# Powder takeover time for simultaneous nucleation and surface growth

I want the time at which silicon powder, nucleating and growing in the gas of a hot-wall silane batch tube, takes up silicon as fast as the film on the wafers does. I call it the takeover time $t_*$.

## Premises

I take a well-mixed gas volume $V$ in contact with a film area $A$ and define the film area per gas volume $a=A/V$, which has the unit of an inverse length. The clock starts at $t=0$, when there are no particles. I then assume:

1. **Nucleation.** Nuclei appear at a constant rate $J$ per gas volume and time. Each starts with zero radius and carries no silicon.
2. **Equal uptake.** Film and particles take up the same net number $\omega$ of silicon atoms per area and time, whatever the particle radius. Both solids have the same volume $\Omega$ per silicon atom.
3. **No depletion.** The feed keeps $\omega$ and $J$ constant.
4. **No merging and no loss.** Particles are compact spheres that neither coagulate nor leave the volume.
5. **Fixed geometry.** $V$ and $A$ keep their initial values while solid accumulates.

Takeover means equality of the *instantaneous* uptake rates. Equality of the accumulated amounts comes later, and I work it out separately below.

## One particle

A sphere of radius $r$ gains solid volume at the rate $\omega\Omega$ times its area:

$$\frac{d}{dt}\left(\frac{4\pi r^3}{3}\right)=4\pi r^2\,\frac{dr}{dt}=4\pi r^2\,\omega\Omega .$$

Dividing by the area gives

$$\frac{dr}{dt}=\omega\Omega\equiv G .$$

The radius therefore grows at a constant speed $G$, independent of size. The film gains the volume $\omega\Omega$ per area and time, so its thickness grows at the same speed $G$. A nucleus born at time $b$ has at time $t$ the radius

$$r(t,b)=G\,(t-b).$$

## The whole population

Between $b$ and $b+db$, $J\,db$ nuclei are born per gas volume. Without merging or loss all of them are still present at $t$, so the powder area per gas volume is

$$S(t)=\int_0^t 4\pi G^2(t-b)^2\,J\,db=\frac{4\pi}{3}\,J\,G^2\,t^3 .$$

I check this by sorting the particles by size instead of by birth time. Since $|dr|=G\,db$, the number per gas volume and radius interval is $J/G$ for $0<r<Gt$ and zero above. Then

$$S(t)=\int_0^{Gt}4\pi r^2\,\frac{J}{G}\,dr=\frac{4\pi}{3}\,J\,G^2\,t^3 ,$$

as before. One power of $t$ comes from the growing number of particles and two come from the growing radius.

The early nuclei carry most of the area. Those born before $b$ hold the share $1-(1-b/t)^3$ of $S(t)$. This share reaches one half at $b/t=1-2^{-1/3}$, which is 0.206. Half of the powder area thus belongs to nuclei born in that first fraction of the elapsed time.

## Equating the rates

Per gas volume, the powder takes up $\omega S(t)$ atoms per time and the film takes up $\omega a$. The common factor $\omega$ cancels, and takeover requires $S(t_*)=a$:

$$\frac{4\pi}{3}\,J\,G^2\,t_*^3=a
\qquad\Longrightarrow\qquad
\boxed{\,t_*=\left(\frac{3a}{4\pi J G^2}\right)^{1/3}}$$

Since $S$ rises strictly from zero without bound, there is one such time. The units agree: $a/(JG^2)$ has the unit $\mathrm{m^{-1}}/(\mathrm{m^{-3}\,s^{-1}\,m^2\,s^{-2}})=\mathrm{s^3}$.

With $x=t/t_*$, the ratio of powder uptake to film uptake is

$$\frac{S(t)}{a}=x^3 ,$$

and the powder's share of the total uptake rate is $x^3/(1+x^3)$. At half the takeover time the ratio is $1/8$, and at twice the takeover time it is 8.

The film thickness grown by takeover is

$$h_*=G\,t_*=\left(\frac{3aG}{4\pi J}\right)^{1/3}.$$

At fixed $a$ and $J$, a larger growth speed brings takeover forward as $G^{-2/3}$, yet the film is then thicker at takeover, as $G^{1/3}$. Reducing $J$ by a factor of 8 at fixed $a$ and $G$ doubles both $t_*$ and $h_*$.

## Accumulated silicon

The powder volume per gas volume is

$$\phi(t)=\int_0^t\frac{4\pi}{3}G^3(t-b)^3\,J\,db=\frac{\pi}{3}\,J\,G^3\,t^4 .$$

Its time derivative is $G\,S(t)$, as surface growth requires. The film volume per gas volume is $aGt$, so

$$\frac{\phi(t)}{aGt}=\frac{\pi J G^2t^3}{3a}=\frac{x^3}{4}.$$

At $t_*$ the powder holds a quarter as much silicon as the film, or one fifth of all the silicon deposited. The two amounts become equal at $x^3=4$, that is at

$$t_{\rm c}=4^{1/3}\,t_* ,$$

which is 1.59 times the takeover time.

The powder's share of the uptake rate reaches one half at $t_*$, while its share of the accumulated silicon lags behind and reaches one half only at $t_{\rm c}$. Both shares are plotted against the scaled time $t/t_*$, in which they do not depend on $a$, $J$ or $G$.

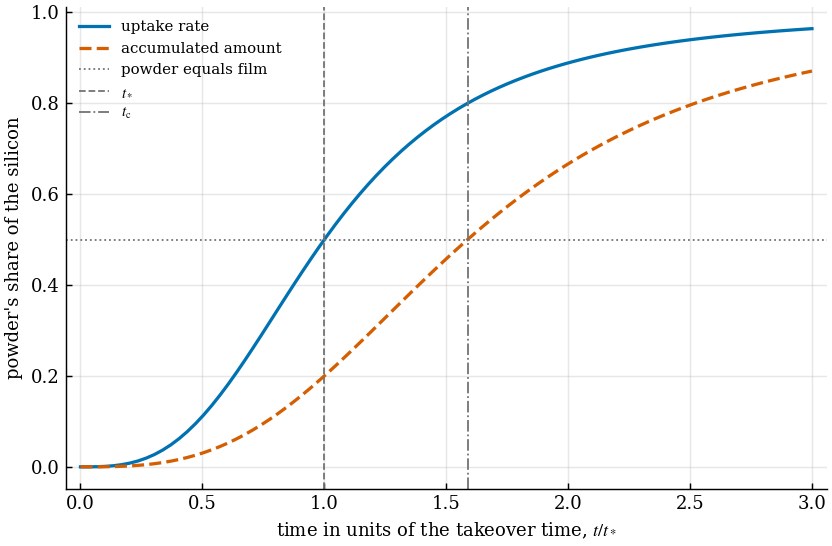

## What merging does to the result

I now relax premise 4. Particles may merge, provided that each merger conserves solid volume and yields a compact sphere at once. They may also leave with the exhaust. $J$ and $G$ stay as they were. I claim that takeover cannot then come before $t_*$.

Take a particle of radius $R$ assembled from nuclei $i$, and let $r_i=G(t-b_i)$ be the radii these nuclei would have had without merging. I need one inequality for non-negative numbers:

$$\left(\sum_i r_i^3\right)^{1/3}\le\left(\sum_i r_i^2\right)^{1/2}.$$

To prove it, I scale the $r_i$ so that $\sum_i r_i^2=1$. Each $r_i$ is then at most 1, so $r_i^3\le r_i^2$ and $\sum_i r_i^3\le1$.

Let $\rho=(\sum_i r_i^3)^{1/3}$. I show that $R\le\rho$ holds at all times.

- **At birth** there is one nucleus, and $R=\rho$.
- **Between mergers** $R$ grows at speed $G$, while
$$\frac{d\rho}{dt}=G\,\frac{\sum_i r_i^2}{\left(\sum_i r_i^3\right)^{2/3}}\ge G$$
by the inequality. Hence $\rho$ grows at least as fast as $R$.
- **At a merger** $R^3=R_1^3+R_2^3\le\rho_1^3+\rho_2^3=\rho^3$.

It follows that $R^2\le\rho^2\le\sum_i r_i^2$. Summed over all particles present, the powder area is at most the $S(t)$ found without merging. Particles that leave lower it further. Before $t_*$ the powder area is therefore below $a$, and $t_*$ is a lower bound on the takeover time under these relaxed premises.

## Illustration: the gap between two wafers in the batch tube

My control volume is the gas between two neighbouring wafers a distance $w$ apart. Silicon grows on both facing surfaces, and I leave the tube wall outside the volume. Two faces of area $A_{\rm w}$ enclose the volume $A_{\rm w}w$, so

$$a=\frac{2}{w},\qquad t_*=\left(\frac{3}{2\pi J G^2 w}\right)^{1/3}.$$

I set $w=$ 5 mm, which gives $a=$ 4 $\mathrm{cm^{-1}}$. For the model I assume a growth speed $G=$ 0.2 nm/s and a nucleation rate $J=$ 10⁴ $\mathrm{cm^{-3}\,s^{-1}}$. The results below are those of this model tube.

| Quantity | Value |
|---|---|
| Takeover time $t_*$ | 6200 s |
| Film thickness at takeover $h_*$ | 1240 nm |
| Particles per gas volume at takeover, $Jt_*$ | 6.20 × 10⁷ $\mathrm{cm^{-3}}$ |
| Largest particle radius at takeover, $Gt_*$ | 1240 nm |
| Time of equal accumulated amounts $t_{\rm c}$ | 9850 s |

Premise 5 can be checked with these values. By takeover, film and powder together occupy the fraction $\tfrac54\,aGt_*=$ 6.20 × 10⁻⁴ of the initial gas volume, which is less than one thousandth.

For a run that is to deposit a film of 300 nm, the deposition time is $h/G=$ 1500 s, which is shorter than $t_*$. At the end of the run the powder takes up silicon at 1.41 % of the film's rate, and it has accumulated 0.353 % of the film's amount. If the particles merge into compact spheres or leave with the exhaust, at the same $J$ and $G$, the area bound makes both percentages upper limits, and takeover in this gap comes no earlier than 6200 s.